Ripples under an ion beam: predicting the response from the first moment of the crater

A broad beam of 1 keV Kr⁺ ions strikes fused silica at 60° from the normal. Does a slight waviness of the surface grow or fade? How does the answer change if we reduce the tilt, double the flux, double the sputter yield, double the displacement of atoms, or rotate the sample? We derive the growth law from the mean crater of one ion and apply it to a model amorphous oxide that stands in for the silica. At each "Predict", settle on a sign and a rough size before reading on.

Premises

The surface is z = h(x, y, t), with z pointing out of the solid. Subscripts on h denote partial derivatives; on other symbols x and y label directions. Ions travel along b = (sin θ, 0, −cos θ) with θ > 0, so x points downstream, along the projected beam. The flux J counts ions per unit time and per unit area perpendicular to the beam. We assume three things.

(a) The target is isotropic, nothing is shadowed, and we work to first order in the slopes.

(b) On average, one ion raises the surface along its local normal by Δh(u, v), which is negative where material is lost. Here u runs from the impact point along the locally projected beam and v runs across it. This mean crater is even in v. It depends on the local angle of incidence φ, and its dependence on curvature is neglected.

(c) Craters add, and the surface varies over distances long compared with a crater.

The volume and the first moment of the crater are

V(φ) = ∬ Δh du dv,  M(φ) = ∬ u Δh du dv.

The first moment across the beam vanishes by symmetry. With these conventions, shifting material downstream gives M > 0, and digging a pit centred downstream of the impact gives M < 0.

Step 1. From craters to a current

Ions land at the rate J cos φ per unit area. Let w(s; p) be this rate at the point p, multiplied by the height change that an ion landing at p produces at the offset s. The height at p gains from impacts at p − s, so

h_t(p) = ∬ w(s; p − s) d²s.

By premise (c) we expand in the second argument: w(s; p − s) = w(s; p) − s·∇w(s; p) + … The first term integrates to the volume and the second to the first moment:

h_t = J cos φ V(φ) − ∇·j,  j = J cos φ M(φ) e.  (1)

Here e is the unit vector along the locally projected beam. Since w depends on p through the slopes, the next term contains third derivatives of h, and we drop it. The first moment thus acts as a current j of volume along the surface.

Step 2. How slopes alter the current

Predict. One of the slopes h_x and h_y changes the strength of the current, and the other turns it. Which does which?

The normal is n = (−h_x, −h_y, 1). Hence cos φ = −b·n = cos θ + h_x sin θ, which means φ = θ − h_x. The projection of the beam on the surface, b + n cos φ, has length sin φ and y component −h_y cos θ. Therefore e_x = 1 and e_y = −h_y cot θ. A slope along the beam changes the strength, and a slope across it turns the current.

Write g(θ) = J cos θ M(θ) for the current on a flat surface. Then

j_x = g − h_x dg/dθ,  j_y = −h_y g cot θ.

The volume term in (1) becomes J cos θ V − h_x d(J cos θ V)/dθ. It describes a uniform recession and a drift along x, and both disappear in a frame that moves with them. What remains is

h_t = S_x h_xx + S_y h_yy,
S_x = d/dθ [J cos θ M(θ)],  S_y = J cos θ cot θ M(θ).  (2)

Step 3. Reading the signs

Predict. Suppose g is positive but falls as θ increases. Do crests that lie across the beam grow?

They do. The flank that faces the beam has h_x > 0 and a smaller local angle, so it carries more material toward the crest than the far flank carries away. This is the case S_x < 0. Across the beam, j_y = −S_y h_y runs downhill when M > 0 and flattens the surface. So the sign of S_x follows the slope of g, while the sign of S_y follows M itself.

To select a wavelength, we represent the fourth-order terms by a smoothing −B∇⁴h with an assumed constant B > 0. A wave with wave vector (k_x, k_y) of magnitude k then varies as exp(σt), with

σ = −S_x k_x² − S_y k_y² − Bk⁴.  (3)

A negative coefficient makes long waves grow. If S is the lower of the two coefficients and is negative, σ is greatest along its direction at k² = |S|/(2B). The fastest ripple has the wavelength and e-folding time

λ = 2π√(2B/|S|),  τ = 4B/S².  (4)

For quick estimates, a small fractional rise in |S| shortens λ by half that fraction and τ by twice that fraction.

The model oxide

We assume a crater with two parts, for angles up to an assumed limit of 70°. In the erosive part, each ion removes Y₀/cos θ atoms of volume Ω from a region centred a distance a sin θ downstream. In the transport part, the ion pushes atoms along the beam through a summed distance D, and the component D sin θ along the surface shifts their volume downstream. Adding the two moments gives

M(θ) = Ω (D sin θ − Y₀ a tan θ).

Define S₀ = JΩD and the ratio of erosion to transport r = Y₀a/D. Then g = S₀(½ sin 2θ − r sin θ), and (2) gives

S_x = S₀ (cos 2θ − r cos θ),  S_y = S₀ (cos²θ − r cos θ).  (5)

Because S_x − S_y = −S₀ sin²θ is negative, the fastest ripple of this model has its crests across the beam. Setting S_x = 0 gives 2 cos²θ − r cos θ − 1 = 0. For r < 1, ripples therefore grow above a threshold angle θ_c with

cos θ_c = [r + √(r² + 8)]/4.  (6)

The assumed parameters are Ω = 0.015 nm³, Y₀ = 1, a = 2 nm, D = 10 nm and B = 50 nm⁴/s. Every number below belongs to this model and is no measured property of silica. At the flux J = 10¹⁵ cm⁻² s⁻¹ we have S₀ = 1.50 nm²/s and r = 0.20.

At the starting angle of 60°, S_x = −0.900 nm²/s and S_y = 0.225 nm²/s. The surface is unstable along the beam and stable across it, with λ = 66.2 nm, τ = 247 s and θ_c = 40.6°. Each change below starts from this state, with B fixed unless stated otherwise.

Change 1. Reduce the tilt to 30°

Predict. Do the ripples grow more slowly, or do they fade?

Reasoning. The transport current, proportional to sin 2θ, peaks at 45°. We cross from its falling side to its rising side, and cos 2θ goes from −1/2 to +1/2. So S_x should rise by about S₀, which exceeds its starting magnitude. We expect the sign to reverse.

Calculation. Equation (5) gives S_x = 0.490 nm²/s, a rise of 1.39 nm²/s. This is a little less than S₀, because the erosive term −r cos θ becomes more negative at the smaller angle. With S_y = 0.865 nm²/s both coefficients are positive, and every wave fades. By (3), a ripple already formed at the starting wavelength now decays with an e-folding time of 118 s.

Change 2. Double the flux

Predict. Does the threshold move? Does the wavelength?

Reasoning. J multiplies both coefficients in (2), so they double and keep their signs, and the threshold stays where it was. The wavelength depends on B/|S_x|. At fixed B it should shrink by the factor 1/√2, and τ should fall to a quarter.

Calculation. We find S_x = −1.80 nm²/s, λ = 46.8 nm and τ = 61.7 s. Now assume instead that the ions also drive the smoothing, so that B doubles with J. Every term in (3) then doubles: λ stays at 66.2 nm and τ halves to 123 s. In that case the same pattern appears after the same number of ions per unit area. The response of λ to the flux thus distinguishes the two assumptions about B.

Change 3. Double the sputter yield Y₀

Predict. Which coefficient changes by the larger fraction? Which way does the threshold move?

Reasoning. The erosive term is the same in both lines of (5), so both coefficients drop by S₀r cos θ = 0.150 nm²/s. This is 17% of |S_x| but 67% of S_y, so S_y responds more strongly. To first order in this change, the rule after (4) shortens λ by 8.3% and τ by 33%. Both figures are overestimates, since λ ∝ 1/√|S| and τ ∝ 1/S² fall ever more slowly as |S| rises. A lower S_x reaches zero at a smaller angle. Differentiating (6) gives

dθ_c/dr = −cot θ_c/√(r² + 8)

in radians, so the threshold should fall by roughly 4.7°.

Calculation. Now S_x = −1.05 nm²/s and S_y = 0.0750 nm²/s. The wavelength falls by 7.4%, the time τ by 27%, and the threshold by 5.1°. Raising the yield further would make S_y negative beyond Y₀ = (D/a) cos θ = 2.5, where M changes sign. The fastest ripple would keep its orientation, since S_x − S_y does not contain Y₀.

Change 4. Double the displacement D

Predict. Transport stabilised the surface in Change 1. Does more of it weaken the ripples at 60°?

Reasoning. The added terms are S₀ cos 2θ in S_x and S₀ cos²θ in S_y. The second is positive, so smoothing across the beam strengthens. The first is negative above 45°, so the ripples should grow faster. Transport supplies 83% of |S_x|, which should therefore rise by that percentage. Yet r is halved, so the threshold should move up, toward its r = 0 value of 45°.

Calculation. We obtain S_x = −1.65 nm²/s and S_y = 0.600 nm²/s, with λ = 48.9 nm and τ = 73.5 s. The threshold rises to 42.9°. The same change that speeds up the ripples at 60° turns growth into decay at angles between 40.6° and 42.9°.

Change 5. Rotate the sample steadily about its normal

Predict. Each wave now spends part of its time lying in the stable direction. Is that enough to stop its growth?

Reasoning. A wave vector at the angle ψ to the projected beam has the coefficient S_x cos²ψ + S_y sin²ψ in (3). Over a whole turn the logarithm of the amplitude changes by the time integral of σ, so the average coefficient decides:

S_rot = (S_x + S_y)/2 = S₀ (3 cos²θ − 1 − 2r cos θ)/2.

Since S_y is positive but smaller than |S_x|, the average stays negative, with less than half the magnitude of S_x. Growth should survive, with λ longer by more than √2 and τ longer by more than a factor of 4.

Calculation. S_rot = −0.338 nm²/s. The wavelength increases by the factor 1.63 and τ by the factor 7.11. Averaged over a whole turn, the growth rate at a given k is the same in all directions. Setting S_rot = 0 gives the new threshold,

cos θ_c = [r + √(r² + 3)]/3,

or 49.6°. Rotation therefore suppresses the instability at angles between 40.6° and 49.6°.

The curve of S_x is the first to cross zero as the tilt increases, in this plot of the three coefficients against θ at fixed S₀ = 1.50 nm²/s and r = 0.20. Because S_y stays positive up to the model's limit of 70°, the average S_rot, midway between the two, turns negative only at a larger angle. Between the two marked thresholds a fixed sample ripples while a rotating one stays flat.

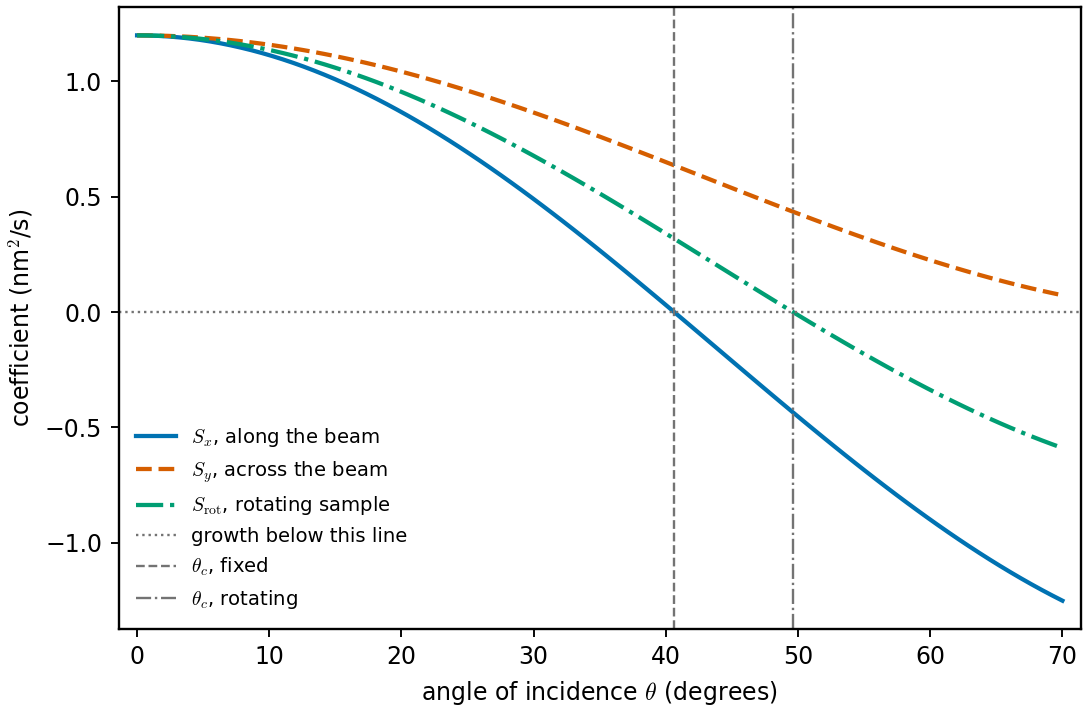

The responses side by side

Case | S_x (nm²/s) | S_y (nm²/s) | λ (nm) | τ (s) | θ_c
Start | −0.900 | 0.225 | 66.2 | 247 | 40.6°
Tilt 30° | 0.490 | 0.865 | no growth | no growth | 40.6°
J doubled | −1.80 | 0.450 | 46.8 | 61.7 | 40.6°
Y₀ doubled | −1.05 | 0.0750 | 61.3 | 181 | 35.5°
D doubled | −1.65 | 0.600 | 48.9 | 73.5 | 42.9°
Rotation (averages) | −0.338 | −0.338 | 108 | 1760 | 49.6°

Predict. Which row describes doubling Y₀ and D together?

Doubling both doubles M at every angle, and (2) contains M and J through their product. The answer is the row for doubled flux. Because (2) is linear in M, the shifts of each coefficient in Changes 3 and 4 add up to its shift in Change 2, while r and the threshold return to their starting values.